\section*{Planarisation time of sloped humps: the effect of a yielding pad}

The planarisation time of a hump with linear sidewalls, $t_0=\frac{1}{2}(\rho_t+\rho_b)h_0/K$, rests on the assumption that the pad polishes the raised tops and nothing below them. A pad that yields under load violates this assumption: it leaves a step at $t_0$, and that step then decays exponentially.

\subsection*{Geometry and premises}

Take a periodic array of parallel humps of reflowed borophosphosilicate glass (BPSG), each approximated by a trapezoid of height $h_0$. The surface height $z(x,t)$ is measured upward from the initial floor between the humps, and $\langle\cdot\rangle$ denotes the average over one period in $x$. The density $\rho(\zeta)$ is the fraction of the area whose initial surface lies above the level $\zeta$. For linear sidewalls,
\begin{equation}
\rho(\zeta)=\rho_b-s\zeta,\qquad s=\frac{\rho_b-\rho_t}{h_0},\qquad 0<\zeta<h_0 .
\label{eq:rho}
\end{equation}
Here $\rho_t$ and $\rho_b$ are the top and base widths divided by the pitch, with $0<\rho_t<\rho_b<1$. The raised volume per unit area is
\begin{equation}
V=\int_0^{h_0}\rho\,d\zeta=\frac{h_0(\rho_t+\rho_b)}{2}.
\label{eq:V}
\end{equation}

Three premises hold throughout. First, the glass is uniform and thick enough that nothing beneath it is exposed. Second, each period carries the applied pressure $P$, so the local pressure $p$ satisfies $\langle p\rangle=P$. Third, removal is vertical and follows Preston's law at fixed sliding speed, $\partial z/\partial t=-Kp/P$, where $K$ is the blanket rate. Averaging this law gives, for any pad,
\begin{equation}
\langle z\rangle=V-Kt .
\label{eq:mean}
\end{equation}

\subsection*{Where the assumption enters}

A rigid, flat pad touches the plateau at the current height $h$. The pressure is $P/\rho(h)$ there and zero elsewhere, so $dh/dt=-K/\rho(h)$. The time $t_r$ needed to reach a step $h$ follows by integration:
\begin{equation}
Kt_r(h)=\int_h^{h_0}\rho\,d\zeta=V-\rho_b h+\frac{s h^2}{2}.
\label{eq:rigid}
\end{equation}
Setting $h=0$ gives
\begin{equation}
t_0=\frac{V}{K}=\frac{\rho_t+\rho_b}{2}\,\frac{h_0}{K}.
\label{eq:t0}
\end{equation}

The assumption enters where the pressure below the plateau is set to zero. By Eq.~\eqref{eq:mean}, the mean height is zero at $t_0$ whatever the pad does. If no point has been polished below $z=0$, a zero mean implies a flat surface. If the floor has lost material, an equal volume must still stand above $z=0$.

\subsection*{Dropping the assumption}

Model the pad as a bed of independent linear springs (a Winkler foundation) with stiffness $k$ per unit area. Let $w(t)$ be the level of its undeformed face. Then $p=k(z-w)_+$, where $(u)_+$ equals $u$ for positive $u$ and zero otherwise. The removal law and the load balance become
\begin{equation}
\frac{\partial z}{\partial t}=-\frac{(z-w)_+}{\tau},\qquad
\langle (z-w)_+\rangle=\delta,\qquad
\delta=\frac{P}{k},\quad \tau=\frac{\delta}{K}.
\label{eq:model}
\end{equation}
The length $\delta$ is the mean compression of the pad, and $\delta\to0$ is the rigid limit. We take $\delta<V$, so that the pad starts clear of the floor.

Let $A$ be the area fraction in contact, and differentiate the load balance in time. The moving edge of the contact contributes nothing, because $z-w$ vanishes there. The surface motion contributes $-K$ and the pad motion contributes $-A\,dw/dt$, so
\begin{equation}
\frac{dw}{dt}=-\frac{K}{A}.
\label{eq:w}
\end{equation}
The indentation $u=z-w$ of a point in contact therefore obeys
\begin{equation}
\frac{du}{dt}=-\frac{u}{\tau}+\frac{K}{A}.
\label{eq:u}
\end{equation}
The right side is positive at $u=0$, so a point once touched stays in contact. Points not yet touched keep their initial height. Hence $A=\rho(w)$ as long as $w>0$.

At $t=0$ the load balance says that the volume above the level $w$ equals $\delta$. Integrating Eq.~\eqref{eq:w} from this state gives
\begin{equation}
\int_w^{h_0}\rho\,d\zeta=\delta+Kt,\qquad
\rho(w)^2=\rho_t^2+2(\delta+Kt)s.
\label{eq:level}
\end{equation}
The pad reaches the floor, $w=0$, at
\begin{equation}
t_c=\frac{V-\delta}{K}=t_0-\tau .
\label{eq:tc}
\end{equation}

\subsection*{The step at first floor contact}

At $t_c$ the step $h_c$ equals the indentation of the hump top. By Eq.~\eqref{eq:level}, the initial contact fraction is $\rho_0=(\rho_t^2+2\delta\,s)^{1/2}$, and the initial indentation of the top is $u_0=(\rho_0-\rho_t)/s=2\delta/(\rho_0+\rho_t)$.

Solve Eq.~\eqref{eq:u} with the integrating factor $e^{t/\tau}$ and substitute $\xi=(t_c-t)/\tau$, for which $\rho(w)^2=\rho_b^2-2\xi s\delta$. The result is
\begin{equation}
h_c=u_0e^{-X}+\frac{\delta}{\rho_b}\int_0^{X}\frac{e^{-\xi}\,d\xi}{\sqrt{1-2\varepsilon\xi}},\qquad
X=\frac{V-\delta}{\delta},\quad \varepsilon=\frac{s\delta}{\rho_b^2}.
\label{eq:hc}
\end{equation}

Now let $\delta$ become small at fixed geometry. Terms containing $e^{-X}$ vanish faster than any power of $\delta$. The radicand stays above $(\rho_t/\rho_b)^2$, so its inverse square root is $1+\varepsilon\xi$ with a remainder bounded by a constant times $\varepsilon^2\xi^2$. Integrating term by term gives
\begin{equation}
h_c=\frac{\delta}{\rho_b}\left[1+\varepsilon+O(\varepsilon^2)\right].
\label{eq:hcexp}
\end{equation}
The leading term is also a lower bound on $h_c$: at $t_c$ a volume $\delta$ remains, standing on the area fraction $\rho_b$ with no point higher than $h_c$.

\subsection*{Full contact and the first correction}

After $t_c$ the pad touches the whole surface, so $A=1$ and $w=-K(t-t_c)$. Subtracting the removal laws of top and floor eliminates $w$ and gives $dh/dt=-h/\tau$ for the step $h$. The depth $L$ lost from the floor obeys $dL/dt=[K(t-t_c)-L]/\tau$, with $L=0$ at $t_c$. The solutions are
\begin{equation}
h=h_c\,e^{-(t-t_c)/\tau},\qquad
L=K(t-t_c)-\delta\left[1-e^{-(t-t_c)/\tau}\right].
\label{eq:late}
\end{equation}
Since $t_0-t_c=\tau$, the surface at the nominal planarisation time has
\begin{equation}
h(t_0)=\frac{h_c}{e}\simeq\frac{\delta}{e\rho_b},\qquad L(t_0)=\frac{\delta}{e}.
\label{eq:resid}
\end{equation}
Both vanish for the rigid pad, and both are of first order in $\delta$.

The step in Eq.~\eqref{eq:late} does not reach zero in finite time, so planarisation must be defined by a tolerance $h_f$. For $h_f\le h_c$ the required time is
\begin{equation}
t_f=t_0+\tau\left[\ln\frac{h_c}{h_f}-1\right].
\label{eq:tf}
\end{equation}
The delay caused by the yielding pad is $\Delta t=t_f-t_r(h_f)$, with both pads polishing to the same tolerance. Define $y=\rho_b h_f/\delta$ and take $y<1$, which ensures $h_f<h_c$. Inserting Eqs.~\eqref{eq:rigid} and \eqref{eq:hcexp} gives, at fixed $y$,
\begin{equation}
\Delta t=\tau\left[y-1-\ln y+\varepsilon\left(1-\frac{y^2}{2}\right)+O(\varepsilon^2)\right].
\label{eq:delay}
\end{equation}
The first correction is thus
\begin{equation}
\Delta t_1=\frac{\delta}{K}\,(y-1-\ln y).
\label{eq:first}
\end{equation}
It is positive for $0<y<1$ and grows logarithmically as the tolerance is tightened. It depends on the hump through the base density alone; the sidewall slope enters at the next order, through $\varepsilon$.

\subsection*{Size of the correction for BPSG humps}

All parameters of this example are assumed, so the results describe the model. The humps have a pitch of 8~$\mu$m, a top width of 2~$\mu$m, a base width of 6~$\mu$m and a height of 600~nm. The blanket rate is 5~nm/s, the pressure is 30~kPa and the pad stiffness is 1~kPa/nm. The tolerance is set at 10~nm.

These values give $\rho_t=0.25$, $\rho_b=0.75$ and $V=300$~nm. The rigid pad reaches the tolerance at 58.5~s and a flat surface at $t_0=60$~s.

The yielding pad has $\delta=30$~nm, $\varepsilon=0.0444$ and $y=0.25$. It touches the floor at 54~s, when the step is 42.1~nm. At $t_0$ a step of 15.5~nm remains, which exceeds the tolerance, and the floor has lost 11.0~nm.

The first correction, Eq.~\eqref{eq:first}, is 3.82~s. Adding the slope term of Eq.~\eqref{eq:delay} raises it to 4.08~s. Evaluating Eqs.~\eqref{eq:hc} and \eqref{eq:tf} without expansion gives $\Delta t=4.12$~s, or 6.9\% of $t_0$.

The table adds two further assumed stiffnesses, with $h(t_0)$ and $\Delta t$ computed from the unexpanded $h_c$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$k$ (kPa/nm) & $\delta$ (nm) & $h(t_0)$ (nm) & $\Delta t_1$ (s) & $\Delta t$ (s) & $\Delta t/t_0$ (\%)\\
\hline
2 & 15 & 7.53 & 0.579 & 0.642 & 1.1\\
1 & 30 & 15.5 & 3.82 & 4.12 & 6.9\\
0.5 & 60 & 33.4 & 14.5 & 15.9 & 27\\
\hline
\end{tabular}
\end{center}

Each halving of the stiffness in the table more than doubles the delay, because $\tau$ doubles and the step must also decay from a larger $h_c$. Polishing for the time $t_0$ of Eq.~\eqref{eq:t0} meets the tolerance with the stiffest of the three pads and misses it with the other two.

The expansion in $\varepsilon$ that leads to Eq.~\eqref{eq:delay} is tested in the figure, which shows the delay against the pad stiffness for the same humps at $P=30$~kPa, $K=5$~nm/s and $h_f=10$~nm. The first correction $\Delta t_1$ follows the steep rise toward soft pads but lies below the unexpanded result, and the slope term closes most of the gap. Polishing for $t_0$ meets the tolerance only where the delay does not exceed the horizontal line at $t_0-t_r(h_f)=1.5$~s.

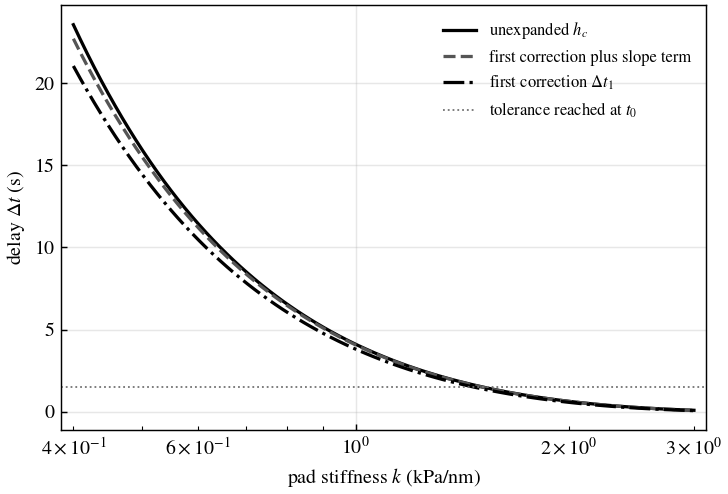

